# One matrix element as a balance point

**1. Why does one number, $V_{12}$, have four targets in (a)?**

In this model, a static Hermitian potential $V$ replaces the self-energy $\Sigma(\omega)$. Its element between orbitals 1 and 2 must serve both level energies, $\varepsilon_1$ and $\varepsilon_2$. Since $V_{21}=V_{12}^*$, it must also match the conjugates of $\Sigma_{21}$.

**2. Move the trial value round the circle. Why do the bands in (b) change while their total stays flat?**

The circle's centre is the mean of the four targets. Arrows from there to the targets add to zero, so the direction of a step cancels from the summed squares. Only its length $r$ counts.

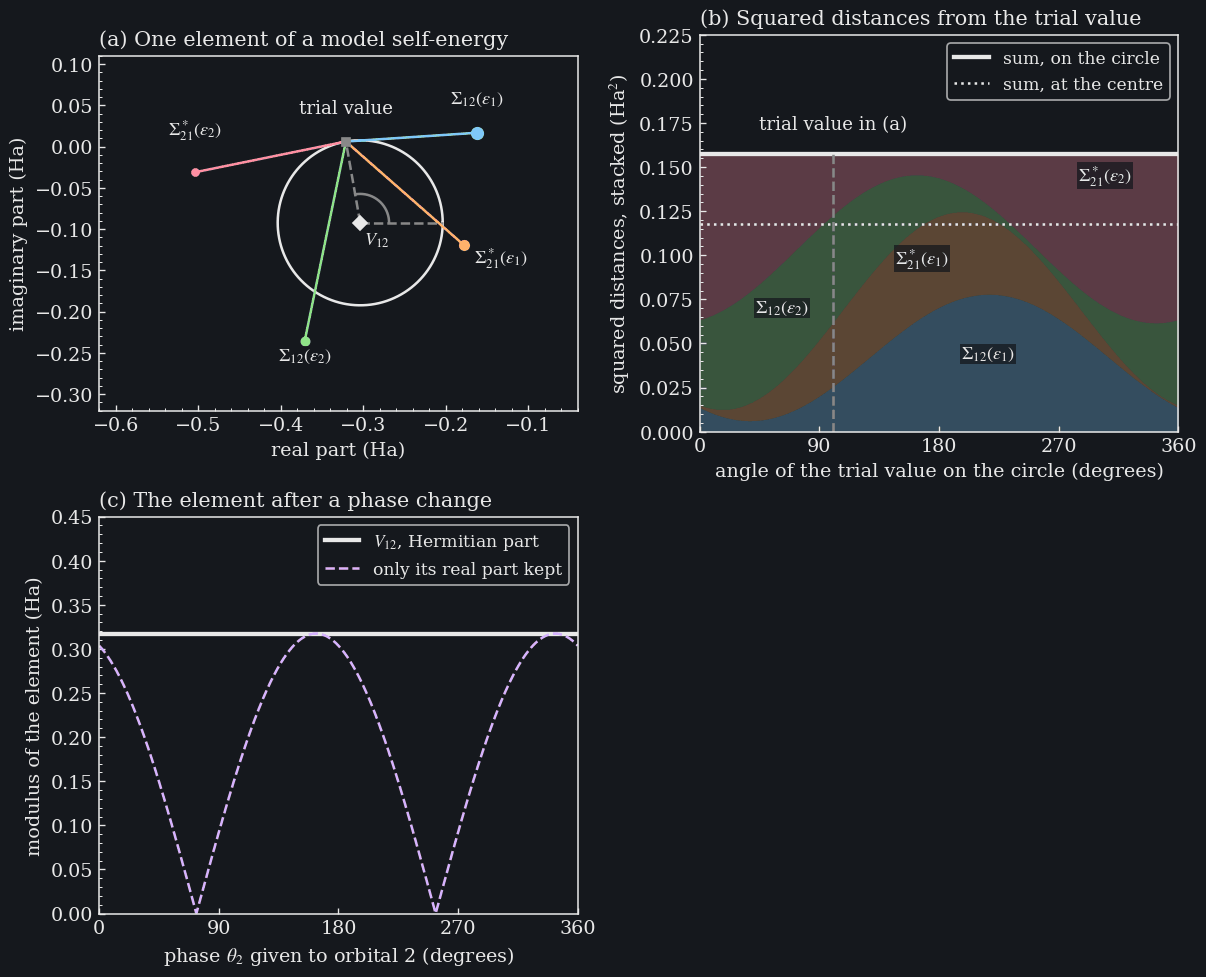

**3. What does leaving the centre cost?**

Each target contributes an extra $r^2$. With $r=0.10$ Ha from (a), the cost is $4r^2=0.04$ Ha². Compare the gap between the white lines in (b). The dotted line's height is the mismatch that no choice of $V_{12}$ removes.

**4. Why not keep only the real part of $V_{12}$?**

Giving orbital 2 a phase $\theta_2$ turns $V_{12}$ counterclockwise about the origin of the complex plane. It starts about $17^\circ$ past the negative real axis, so a turn of $90^\circ-17^\circ$ makes it purely imaginary. Find that angle in (c): the real part has lost the whole coupling, through a mere choice of phase.